# Microlens curvature for focusing through a layered pixel stack

## 1. Premises and conventions

- Geometrical optics, monochromatic light, Snell's law at each interface. All indices are real and refer to this wavelength.
- The lens is a spherical cap of radius $R$, convex towards air (index 1), made of a material of index $n_L>1$.
- Below the cap lie plane, homogeneous, isotropic layers $i=1,\dots,N$ with thickness $h_i$ and index $n_i$. Their faces are perpendicular to the lens axis.
- Layer 1 is lens material: $n_1=n_L$. Its thickness $h_1$ is measured on the axis, **from the vertex of the cap** to the lower flat face, so it includes the height of the cap.
- Depth $z$ is counted downwards from the vertex. The centre of the sphere is at $z=R$.
- The light is collimated and parallel to the axis. A ray arrives at height $y$ above the axis, with $0<y<R$. By rotational symmetry it stays in the plane that contains it and the axis.
- $\theta_i$ is the angle between ray and axis in layer $i$, positive when the ray descends towards the axis.
- $Y(y)$ is the height at which the ray reaches the bottom of layer $N$. *Paraxial focus at the bottom* means that the term of $Y$ linear in $y$ vanishes.

Wanted: the radius $R$ that gives this focus, and the height of the cap.

## 2. Trace of one ray

**Refraction at the cap.** The surface normal passes through the centre of the sphere. At height $y$ it makes an angle $\alpha$ with the axis, where

$$\sin\alpha=\frac{y}{R}.$$

The incoming ray is parallel to the axis, so $\alpha$ is also the angle of incidence. Snell's law gives the angle of refraction $\beta$:

$$\sin\beta=\frac{\sin\alpha}{n_L}=\frac{y}{n_LR}.$$

The inward normal is inclined towards the axis by $\alpha$. The refracted ray lies between the incoming direction and this normal, at $\beta$ from the normal. Hence

$$\theta_1=\alpha-\beta .$$

**Entry depth.** The ray meets the sphere at

$$z_s(y)=R-\sqrt{R^2-y^2}.$$

**Refraction at the plane interfaces.** Their normals are parallel to the axis, so $n_i\sin\theta_i$ is the same in all layers:

$$n_i\sin\theta_i=n_L\sin\theta_1 .$$

The ray is transmitted if $n_L\sin\theta_1<n_i$ for each layer. This holds for sufficiently small $y$, because $\theta_1\to0$ as $y\to0$.

**Landing height.** In layer 1 the ray descends by $h_1-z_s$, in each later layer by $h_i$. Each descent lowers the height by depth times $\tan\theta_i$:

$$Y(y)=y-\bigl(h_1-z_s(y)\bigr)\tan\theta_1-\sum_{i=2}^{N}h_i\tan\theta_i. \tag{1}$$

No small-angle step has been made up to here.

## 3. Paraxial limit

Expand in $y$:

$$\alpha=\frac{y}{R}+O(y^3),\qquad \beta=\frac{y}{n_LR}+O(y^3),$$

$$\theta_1=\frac{n_L-1}{n_L}\,\frac{y}{R}+O(y^3).$$

The plane interfaces then give

$$\tan\theta_i=\frac{n_L}{n_i}\,\theta_1+O(y^3)=\frac{n_L-1}{n_i}\,\frac{y}{R}+O(y^3).$$

The entry depth is $z_s=O(y^2)$, so the product $z_s\tan\theta_1$ is $O(y^3)$ and leaves the linear term unchanged. Insert in (1):

$$Y(y)=y\left[1-\frac{n_L-1}{R}\,T\right]+O(y^3),\qquad T=\sum_{i=1}^{N}\frac{h_i}{n_i}. \tag{2}$$

$T$ is the reduced thickness of the stack. The bracket vanishes for

$$\boxed{R=(n_L-1)\sum_{i=1}^{N}\frac{h_i}{n_i}} \tag{3}$$

**Single-medium check.** For $N=1$, (3) becomes $h_1=n_LR/(n_L-1)$, the focal distance inside the lens material behind one spherical surface.

**Wrong radius.** For a fixed stack, (2) gives $Y\simeq y\,[1-(n_L-1)T/R]$. If $R$ exceeds the value (3), the bracket is positive: the paraxial rays have not yet reached the axis at the bottom. If $R$ is smaller, they have already crossed it.

## 4. Sag of the cap

Let the lens have a circular rim of diameter $D<2R$ and be less than a hemisphere. Its sag $s$ is the entry depth at $y=D/2$:

$$s=R-\sqrt{R^2-\frac{D^2}{4}}. \tag{4}$$

If $h_1$ is prescribed, (3) gives $R$ and (4) gives $s$ directly. This requires $s\le h_1$, so that the cap fits into layer 1.

If instead the thickness $b\ge0$ of lens material below the rim is prescribed, then

$$h_1=b+s,$$

and (3) and (4) are coupled.

## 5. Closed solution for a prescribed stack below the rim

Collect what is known:

$$T_0=\frac{b}{n_L}+\sum_{i=2}^{N}\frac{h_i}{n_i},\qquad B=(n_L-1)T_0 .$$

Since $T=T_0+s/n_L$, (3) reads

$$R=B+\frac{n_L-1}{n_L}\,s. \tag{5}$$

Squaring $R-s=\sqrt{R^2-D^2/4}$ gives $s^2-2Rs+D^2/4=0$, hence

$$R=\frac{s}{2}+\frac{D^2}{8s}. \tag{6}$$

Conversely, (6) with $0<s<D/2$ gives $R-s=(D^2-4s^2)/(8s)>0$. The sign of the square root in (4) is then the right one.

Equate (5) and (6) and multiply by $s$:

$$f(s)=\kappa s^2-Bs+\frac{D^2}{8}=0,\qquad \kappa=\frac1{n_L}-\frac12. \tag{7}$$

**Existence.** At the ends of the interval,

$$f(0)=\frac{D^2}{8}>0,\qquad f\!\left(\frac D2\right)=\frac{D^2}{4n_L}-\frac{BD}{2}.$$

The second value is negative if

$$B>\frac{D}{2n_L}. \tag{8}$$

A polynomial of degree at most two that changes sign between two points has exactly one root between them. So (8) secures one cap with $0<s<D/2$.

**Choice of root.** Put $\Delta=\sqrt{B^2-\kappa D^2/2}$.

- For $\kappa>0$ both roots are positive and $D/2$ lies between them. The smaller one, $(B-\Delta)/(2\kappa)$, is wanted.
- For $\kappa<0$ the roots have opposite signs. The positive one is again $(B-\Delta)/(2\kappa)$, since $\Delta>B$.

Multiply numerator and denominator by $B+\Delta$ and use $B^2-\Delta^2=\kappa D^2/2$:

$$\boxed{s=\frac{D^2}{4\,(B+\Delta)},\qquad R=B+\frac{n_L-1}{n_L}\,s} \tag{9}$$

For $\kappa=0$, (7) is linear with root $D^2/(8B)$. This agrees with (9), because then $\Delta=B$.

## 6. Numerical illustration: interline CCD pixel

The pixel pitch is 7.4 µm. The model has a circular lens centred above the photodiode, with an assumed gap of 0.4 µm between neighbouring rims. Thus $D=$ 7 µm. The focus is to lie at the silicon surface, the bottom of the stack. All thicknesses and indices below are assumed.

| Part of the stack | Thickness (µm) | Index |
|---|---:|---:|
| Lens material below the rim, $b$ | 0.5 | 1.6 |
| Polymer planarisation layer, $h_2$ | 8 | 1.5 |
| Dielectric above the silicon, $h_3$ | 2 | 1.46 |

**Known part.**

$$T_0=\frac{b}{n_L}+\frac{h_2}{n_2}+\frac{h_3}{n_3}=7.016\ \text{µm},\qquad B=4.209\ \text{µm}.$$

Condition (8) requires $B>$ 2.19 µm and is met.

**Cap.** With $\kappa=$ 0.125 and $\Delta=$ 3.828 µm, (9) gives

$$s=1.52\ \text{µm},\qquad R=4.78\ \text{µm}.$$

**Back-substitution.** The axial thickness of lens material is $h_1=b+s=$ 2.02 µm. The full reduced thickness is $T=$ 7.968 µm, and $(n_L-1)T=$ 4.78 µm reproduces $R$. Leaving the cap out of $h_1$ would give $R=B$, too small by 0.572 µm.

**Edge ray.** Equation (1) holds without the paraxial step, so it also gives the landing point of the ray at $y=D/2$. There $z_s=s$, and the ray descends by $b$ in the lens material, at $\theta_1=$ 19.8° to the axis. It satisfies the transmission condition in both lower layers. It crosses the axis above the silicon and lands 0.59 µm beyond it. In this model the paraxial radius of curvature is therefore 4.78 µm, with a sag of 1.52 µm, and the edge ray misses the paraxial focus by the stated distance.

How far from the axis can a ray enter and still land close to the paraxial focus? The landing height $Y(y)$ from (1) is plotted from the axis to the rim, for the stack in the table and a fixed radius $R=$ 4.78 µm, together with the paraxial value $Y=0$. The exact curve starts flat and falls ever more steeply towards the rim: halfway out the ray lands only 0.052 µm beyond the axis, against 0.59 µm for the edge ray.

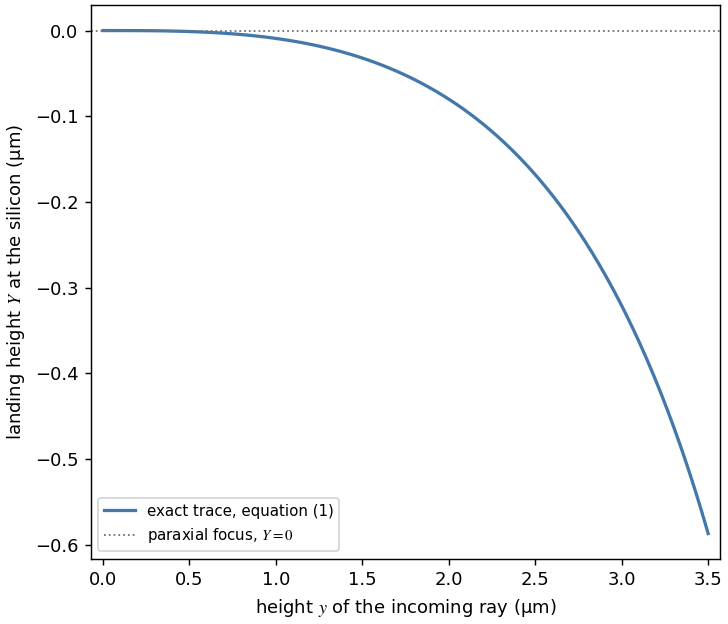

